Lecturer: Here is the problem with all its data. A horizontal liquid layer of thickness h = 4 mm lies between two impermeable plates. The upper plate is warmer than the lower one by ΔT = 20 K, the mean temperature is T = 300 K, and g = 9.81 m/s². The liquid is a model of a water–ethanol mixture, with a water mass fraction c of mean value c₀ = 0.5. The following properties are all assumed round values, so our results are those of the model.

Density: ρ = 900 kg/m³
Kinematic viscosity: ν = 2.5 × 10⁻⁶ m²/s
Diffusion coefficient: D = 4 × 10⁻¹⁰ m²/s
Soret coefficient: S_T = 4 × 10⁻³ K⁻¹
Solutal density coefficient: β = (1/ρ) ∂ρ/∂c = 0.25
Thermal expansion coefficient: α = −(1/ρ) ∂ρ/∂T = 8 × 10⁻⁴ K⁻¹
Thermal diffusivity: κ = 10⁻⁷ m²/s
Susceptibility at fixed temperature and pressure: χ = ∂c/∂μ = 10⁻⁵ kg/J

Here μ is the chemical potential of water minus that of ethanol, both per unit mass. There are five tasks.

(a) Find the steady concentration gradient.
(b) With the temperature held at its steady profile, derive the variance of a concentration mode of horizontal wave vector q, the wave number q_ro at which gravity makes it roll off, and its value at small q.
(c) Derive the decay rate of the mode and find the local maximum of its lifetime as a function of q.
(d) Evaluate variance and lifetime at q = q_ro/2, q_ro, 2q_ro and 10q_ro.
(e) Let the temperature fluctuate too, and find the condition under which (b) and (c) survive.

Student: I object before we start. The variance of a Fourier mode can be given any size by the choice of normalisation.

Lecturer: Then we fix it. The z axis points up, with unit vector e_z. The fluctuations live in a periodic box of volume V, and

δc_q = V^(−1/2) ∫ δc(x) exp(−iq·x) d³x,

with the same rule for every other field. The variance S = ⟨|δc_q|²⟩ then has the unit m³. The periodic box is a premise: the plates set up the gradient and are left out of the equations for the fluctuations. We also take the Boussinesq equations, which describe incompressible flow with constant coefficients and let density changes act through their weight. We linearise them about the steady state at rest.

For (a), we write the mean mass flux of water as

J = −ρD (∇c + σ∇T + βgχ e_z), with σ = c₀(1 − c₀)S_T.

Student: I recognise Fick's term and the Soret term. Where does the third come from?

Lecturer: At uniform temperature the flux is proportional to −∇μ, and μ depends on the pressure p. A Maxwell relation gives ∂μ/∂p = ∂(1/ρ)/∂c = −β/ρ. With the hydrostatic gradient ∇p = −ρg e_z, this makes χ∇μ = ∇c + βgχ e_z. Between impermeable plates the steady flux is zero. With T′ = ΔT/h, the gradient G = dc/dz is therefore

G = −σT′ + G_eq, with G_eq = −βgχ. (1)

G_eq is the gradient of sedimentation equilibrium, which remains when the heating is off.

Student: I get T′ = 5000 K/m and σ = 0.00100 K⁻¹, so G = −5.00 m⁻¹. The water fraction is higher at the bottom by |G|h = 0.0200. But G_eq is −2.45 × 10⁻⁵ m⁻¹, a fraction 4.9 × 10⁻⁶ of G. Why carry it?

Lecturer: It will give us a check on the variance. Notice also that β is positive and G is negative, so the denser liquid lies below. We express that by the positive quantity

N² = −βgG = 12.3 s⁻².

Now for (b). Let w be the vertical velocity of a mode with horizontal q, and drop the index q on the amplitudes. A vertical velocity is perpendicular to this wave vector, so it satisfies incompressibility. The pressure force of the mode points along q and has no vertical part. What remains is viscous friction, the weight of the excess water, and a random force f from the thermal stresses:

dw/dt = −νq² w − βg δc + f. (2)

The concentration changes by diffusion, by advection of the steady profile, and by a source ξ from the random diffusion flux:

dδc/dt = −Dq² δc − G w + ξ. (3)

Student: And what fixes the noise? We are out of equilibrium, so I don't see why the fluctuation-dissipation theorem should apply.

Lecturer: Our premise is local equilibrium. We take f and ξ to be independent white noises of zero mean, with the strengths that they have in a uniform liquid at the mean temperature. In that liquid the kinetic energy is (ρ/2) Σ|v_q|², where v is the velocity, and the free energy of concentration changes is (ρ/(2χ)) Σ|δc_q|². Equipartition gives ⟨|w|²⟩ = k_BT/ρ and

S_eq = k_BTχ/ρ.

A variable that relaxes at a rate λ under white noise of strength Q has the stationary variance Q/(2λ). To reproduce the two equilibrium variances we therefore need

⟨f(t) f*(t′)⟩ = 2νq² (k_BT/ρ) δ(t − t′),
⟨ξ(t) ξ*(t′)⟩ = 2Dq² S_eq δ(t − t′). (4)

Student: If you put equilibrium noise in, you should get equilibrium fluctuations out.

Lecturer: That would follow if the two equations were uncoupled. Through the term −Gw, the velocity noise feeds the concentration. To see how much, define W = ⟨|w|²⟩ and X = Re⟨w δc*⟩. By the product rule, with each white noise adding its strength to the rate of change of its own variance, equations (2) to (4) give

dW/dt = −2νq² W − 2βg X + 2νq² k_BT/ρ,
dS/dt = −2Dq² S − 2G X + 2Dq² S_eq,
dX/dt = −(ν + D)q² X − G W − βg S. (5)

Student: You are about to set the left sides to zero. How do you know that a stationary state exists?

Lecturer: The relaxation matrix of (2) and (3) has the rows (νq², βg) and (G, Dq²). Its trace is (ν + D)q² and its determinant is νDq⁴ + N². Both are positive, so both eigenvalues have positive real parts and the moments settle. If you reverse the heating, N² becomes negative. The determinant is then negative for νDq⁴ < |N²|, and those modes grow. So N² > 0 is one of our premises.

In the stationary state the first two lines of (5) give

W = k_BT/ρ − βgX/(νq²),
S = S_eq − GX/(Dq²).

Put these into the third line and use N² = −βgG:

X [(ν + D)q² + N²/(νq²) + N²/(Dq²)] = −(k_BT/ρ)(G + βgχ).

The square bracket equals (ν + D)(νDq⁴ + N²)/(νDq²), and G + βgχ is G − G_eq. Hence

X = −(k_BT/ρ)(G − G_eq) νDq² / [(ν + D)(νDq⁴ + N²)],

and the variance is

S − S_eq = (k_BT/ρ) · ν/(ν + D) · G(G − G_eq)/(νDq⁴ + N²). (6)

Student: Then any gradient gives an excess. But a column in sedimentation equilibrium has a gradient, and it must have the equilibrium variance.

Lecturer: That is the check for which we kept G_eq. At G = G_eq, both X and the excess vanish for every q. By (1), the factor G − G_eq equals −σT′, so the excess is tied to the heating.

Now we simplify. We have D/ν = 1.6 × 10⁻⁴ and G_eq/G = 4.9 × 10⁻⁶, so we replace the factors ν/(ν + D) and 1 − G_eq/G by 1. Call the resulting non-equilibrium excess S_ne. Taking νDq⁴ out of the denominator gives

S_ne = [k_BT G²/(ρνDq⁴)] / [1 + (q_ro/q)⁴],
q_ro⁴ = βg|G|/(νD). (7)

For q ≫ q_ro the excess grows as q⁻⁴ with decreasing q, and g drops out. For q ≪ q_ro it saturates at

S₀ = k_BT G²/(ρN²) = k_BT|G|/(ρβg). (8)

With the abbreviation r = (q_ro/q)⁴, equation (7) reads S_ne = S₀ r/(1 + r). At q = q_ro the excess is half the plateau value.

Student: I distrust (8). Both transport coefficients have disappeared, and a quantity that was quadratic in the gradient has become linear in it.

Lecturer: Derive it another way. Leave out diffusion and its noise, and let ζ be the vertical displacement of the liquid, so that dζ/dt = w. Equation (3) gives δc = −Gζ, and (2) becomes

d²ζ/dt² = −νq² dζ/dt − N²ζ + f.

This is a damped oscillator with thermal noise and potential energy ρN²|ζ|²/2. Equipartition gives ⟨|ζ|²⟩ = k_BT/(ρN²), whatever the friction. Multiply by G² and you have (8). The conversion of displacement into concentration brings two powers of |G|, and the stiffness N² removes one. Doubling the gradient therefore multiplies the q⁻⁴ tail by 4, the plateau by 2, and q_ro by 2^(1/4).

Student: Then (c) is badly posed. An oscillator oscillates, and you ask for a single decay rate.

Lecturer: The eigenvalues of the relaxation matrix decide that. From its trace and determinant they are

Γ± = ½ { (ν + D)q² ± √[(ν − D)²q⁴ − 4N²] }. (9)

They are complex below the wave number q_osc = √[2N/(ν − D)], and there you are right. Now take D ≪ ν and q⁴ ≫ q_osc⁴. The square of the trace is then much larger than four times the determinant, so the fast rate Γ₊ is νq² to leading order. The product of the two rates is the determinant, which makes the slow rate

Γ = (νDq⁴ + N²)/(νq²) = Dq² [1 + (q_ro/q)⁴]. (10)

Student: There are still two rates. Why should the concentration follow the slow one?

Lecturer: Take the part of δc that is driven by f, and its correlation function C(t) = Re⟨δc(t) δc*(0)⟩ for t ≥ 0. It is a sum of two exponentials with the rates (9). By (3), its initial slope is −(Dq²S + GX). That is zero by the second line of (5), because this part has no ξ source. The two conditions, on the initial value and on the slope, give

C(t) = C(0) [Γ₊ exp(−Γ₋t) − Γ₋ exp(−Γ₊t)] / (Γ₊ − Γ₋).

The fast term is smaller than the slow one by the factor Γ₋/Γ₊, which we shall evaluate.

There is also a short way to both results. When the velocity relaxes much faster than the concentration, drop dw/dt from (2), so that w = (f − βg δc)/(νq²). Equation (3) without ξ becomes

dδc/dt = −[Dq² + N²/(νq²)] δc − G f/(νq²). (11)

The bracket is Γ. By (4) the noise term has the strength 2k_BT G²/(ρνq²), and division by 2Γ gives (7) again.

Student: So gravity doesn't weaken the source at all?

Lecturer: The source in (11) contains no g. Gravity adds a second way of relaxing: liquid with excess water sinks, and liquid with a deficit rises. Without gravity, one factor q⁻² comes from the source and another from the diffusive lifetime, which explains the q⁻⁴. For q_osc⁴ ≪ q⁴ ≪ q_ro⁴ the lifetime is νq²/N², and its q² cancels the q⁻² of the source, which explains the plateau in this range.

To find the local maximum of the lifetime, write (10) as

Γ = Dq_ro² [(q/q_ro)² + (q_ro/q)²].

A positive number plus its reciprocal is at least 2. Among the modes with q⁴ ≫ q_osc⁴, the longest lifetime is therefore τ_max = 1/(2Dq_ro²). It belongs to q = q_ro, which lies in that range because (q_osc/q_ro)⁴ ≈ 4D/ν ≪ 1.

Student: Let me do the numbers for (d). The roll-off comes from

q_ro⁴ = (12.3 s⁻²) / [(2.5 × 10⁻⁶ m²/s)(4 × 10⁻¹⁰ m²/s)] = 1.23 × 10¹⁶ m⁻⁴.

So q_ro = 1.05 × 10⁴ m⁻¹, a wavelength of 0.597 mm. With k_BT = 4.14 × 10⁻²¹ J, the plateau is

S₀ = (4.14 × 10⁻²¹ J)(5.00 m⁻¹) / [(900 kg/m³)(0.25)(9.81 m/s²)] = 9.38 × 10⁻²⁴ m³.

The numerator has the unit kg m s⁻² and the denominator kg m⁻² s⁻², which leaves m³. The longest lifetime for q⁴ ≫ q_osc⁴ is

τ_max = 1/[2 (4 × 10⁻¹⁰ m²/s)(1.11 × 10⁸ m⁻²)] = 11.3 s.

But how can anyone call a variance of 9.38 × 10⁻²⁴ m³ giant?

Lecturer: Compare it with the equilibrium variance in the same normalisation, S_eq = k_BTχ/ρ = 4.60 × 10⁻²⁹ m³. The ratio is

S₀/S_eq = |G|/(βgχ) = G/G_eq = 2.04 × 10⁵.

The enhancement is the imposed gradient measured in units of the sedimentation gradient. Equations (7) and (10) give the four requested modes:

q = q_ro/2: wavelength 1.19 mm, S_ne = 8.83 × 10⁻²⁴ m³, S_ne/S_eq = 1.92 × 10⁵, 1/Γ = 5.31 s.

q = q_ro: wavelength 0.597 mm, S_ne = 4.69 × 10⁻²⁴ m³, S_ne/S_eq = 1.02 × 10⁵, 1/Γ = 11.3 s.

q = 2q_ro: wavelength 0.299 mm, S_ne = 5.52 × 10⁻²⁵ m³, S_ne/S_eq = 1.20 × 10⁴, 1/Γ = 5.31 s.

q = 10q_ro: wavelength 0.0597 mm, S_ne = 9.38 × 10⁻²⁸ m³, S_ne/S_eq = 20.4, 1/Γ = 0.226 s.

Student: The first and third lifetimes are equal, although the wavelengths differ by a factor of 4. Diffusion would make them differ by 16.

Lecturer: Γ is unchanged when q/q_ro is replaced by its reciprocal. At q_ro/2, diffusion alone would give a lifetime of 90.3 s. There r = 16, so buoyancy divides both the lifetime and the variance by 17.

That mode has the smallest q of the four, so test the premise of (10) on it. We have q_osc = 1670 m⁻¹, or 0.16 q_ro. At q_ro/2 the slow root of (9) exceeds (10) by 0.26 percent, and Γ₋/Γ₊ = 0.0027.

Student: My last objection is the serious one. You froze the temperature, yet the flow advects that profile too. The thermal counterpart of N² is αgT′ = 39.2 s⁻², which is larger than N² itself. You have thrown away the bigger restoring force.

Lecturer: That is (e). Each restoring force has to be weighed against the rate at which diffusion removes it. Let θ be the temperature amplitude of the mode. We leave out ξ and the random heat flux, and we let heat move by conduction and advection:

dθ/dt = −κq² θ − T′ w.

Equation (2) gains the buoyancy term +αgθ, and (3) gains the Soret term −Dσq²θ. Take Γ ≪ κq², so that the temperature follows the velocity as θ = −T′w/(κq²). For our four modes Γ/(κq²) is at most 0.068.

With G ≈ −σT′, the new Soret term is −(D/κ)Gw. It is the advection term multiplied by D/κ = 0.0040, and we drop it as we dropped D/ν. The new buoyancy term is

−αgT′w/(κq²) = −ε νq² w,

where ε = (q_T/q)⁴ and q_T⁴ = αgT′/(νκ).

Student: That is proportional to w. So the thermal stratification acts as extra friction?

Lecturer: Under these premises it does. The friction νq² becomes νq²(1 + ε), while f keeps the strength (4). Repeat the step that led to (11), now with w = (f − βg δc)/[νq²(1 + ε)]. The rate and the variance become

Γ_θ = Dq² [1 + r/(1 + ε)],
S_θ = S₀ r/[(1 + ε)(1 + ε + r)]. (12)

For ε ≪ 1 these reduce to (10) and (7). The condition you wanted is q⁴ ≫ q_T⁴. In our model q_T = 3540 m⁻¹, and

η = (q_T/q_ro)⁴ = (αgT′/N²)(D/κ) = 0.0128.

The factor D/κ outweighs the larger restoring force that worried you. At q_ro, where ε = η, the ratio S_θ/S_ne is 0.98.

Student: But you have to take a fourth root, and q_T is 0.34 q_ro. That leaves little room for a plateau. At q_ro/2, I get ε = 0.20 and S_θ/S_ne = 0.82.

Lecturer: Correct. The plateau requires q_T⁴ ≪ q⁴ ≪ q_ro⁴, and (12) tells us how closely this model approaches it. Put ε = ηr and invert:

S₀/S_θ = 1/r + 1 + 2η + η(1 + η) r.

The right side is smallest at r = 1/√[η(1 + η)], where it equals (√η + √(1 + η))². The excess therefore passes through a maximum of 0.80 S₀ at q = 0.58 q_ro. The height of that maximum tends to S₀ as η tends to zero.

Compare the excess at fixed temperature, S_ne from (7), with the excess at fluctuating temperature, S_θ from (12), both plotted in units of S₀ against q/q_ro for η = 0.0128. Above q_ro the two curves nearly coincide. Towards smaller q, S_ne levels off at the plateau, while the extra friction from the thermal stratification turns S_θ over and brings it down to about half the plateau value at q_T.

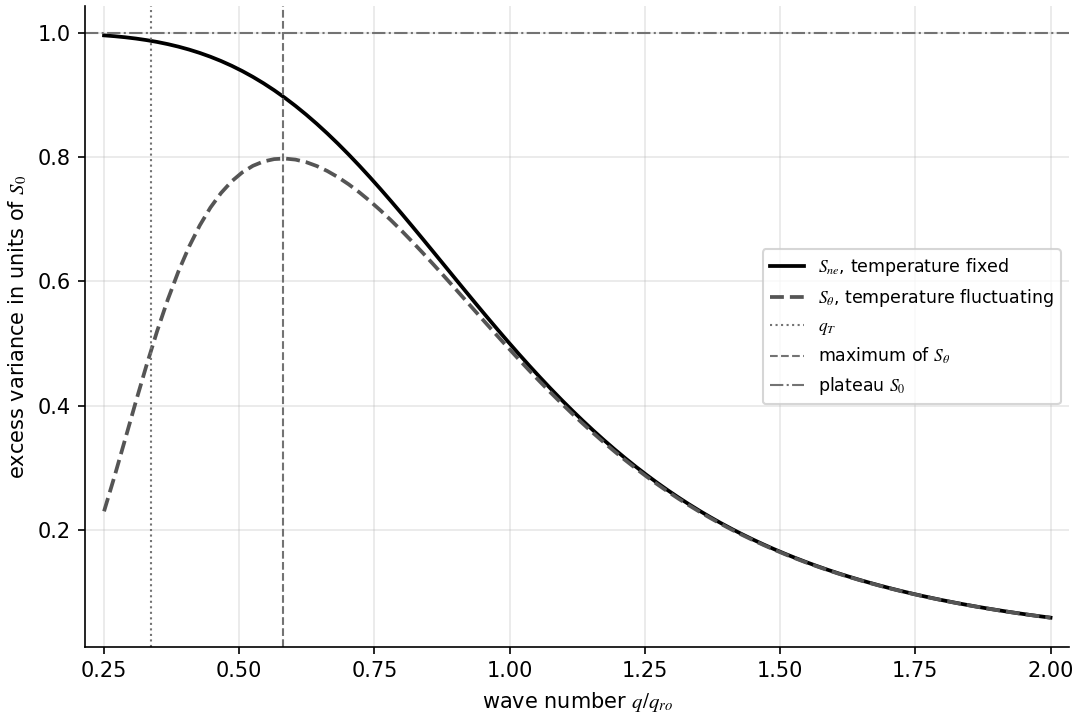

Student: Then here is my answer. The Soret gradient is −5.00 m⁻¹, and the layering is stable. With the temperature held fixed, D ≪ ν and |G_eq| ≪ |G|, the excess variance is (7). It rolls off at q_ro = 1.05 × 10⁴ m⁻¹ towards S₀ = 9.38 × 10⁻²⁴ m³, which is 2.04 × 10⁵ times the equilibrium variance. For q⁴ ≫ q_osc⁴ the mode decays at the rate Dq²[1 + (q_ro/q)⁴], and the longest lifetime in that range is 11.3 s. With a fluctuating temperature both formulas survive for q⁴ ≫ q_T⁴, and the excess in this model peaks at 7.5 × 10⁻²⁴ m³.